# Prediction: cyclotron resonance at half the frequency

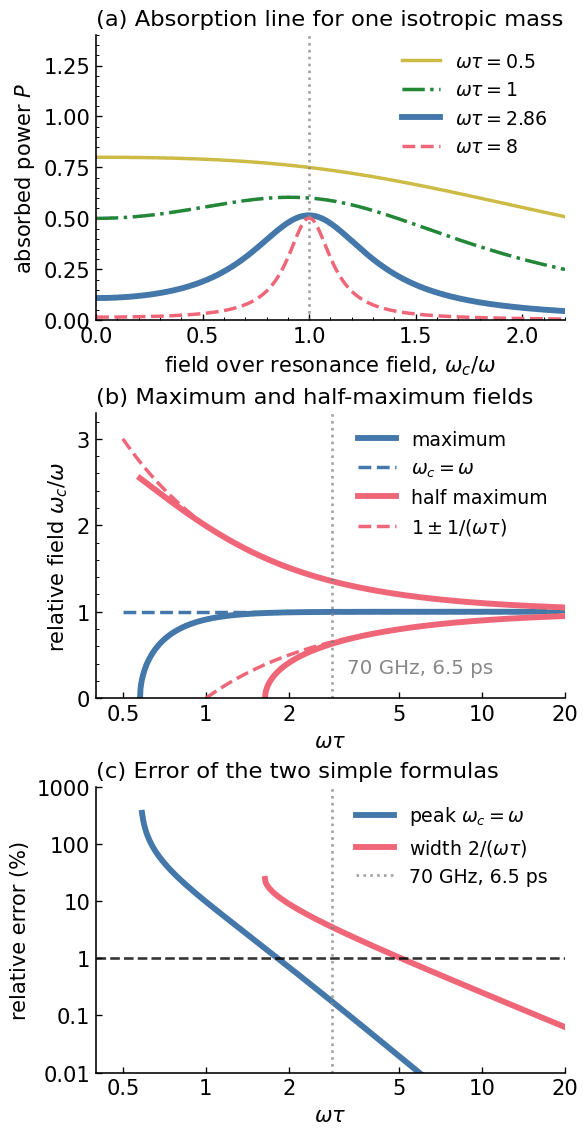

The curves are calculated for carriers with one isotropic mass and scattering time $\tau$, driven by linearly polarised microwaves of angular frequency $\omega$. The cyclotron frequency $\omega_c$ is proportional to the magnetic field. The dotted line in (b) and (c) marks 70 GHz and 6.5 ps.

**Change:** lower the frequency to 35 GHz and keep $\tau$ fixed.

**Prediction:** the curves in (b) and (c) stay where they are, since they depend only on $\omega\tau$. The dotted line moves left, from 2.86 to 1.43. There it misses the lower solid salmon branch in (b), so the absorption line no longer has a half-maximum point on its low-field side. The thick blue curve in (a) should therefore start, at zero field, above half its peak height. The formula $P(0)=1/(1+\omega^2\tau^2)$ gives about 0.33 for that start, against a peak near 0.56.

The cause is the polarisation. Linearly polarised light contains both circular senses, and $P$ is half the sum of two Lorentzians in $\omega_c$, centred at $+\omega$ and $-\omega$. The tail of the second lifts the low-field side and draws the maximum below $\omega_c=\omega$. A mass taken from the peak field would then be too small, by about the percentage that the blue curve in (c) shows at 1.43.

The two simple formulas thus have different ranges. For an error below 1 %:

| Formula | Range | Frequency at 6.5 ps |
|---|---|---|
| peak at $\omega_c=\omega$ | $\omega\tau\gtrsim1.8$ | above about 44 GHz |
| full width $2/(\omega\tau)$ in $\omega_c/\omega$ | $\omega\tau\gtrsim5$ | above about 120 GHz |

At 70 GHz the peak already gives the mass this well, while the width does not yet give $\tau$ to the same standard. At 35 GHz both formulas are out of range, and the second has no full width left to describe.

A run of the calculation behind this needed under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
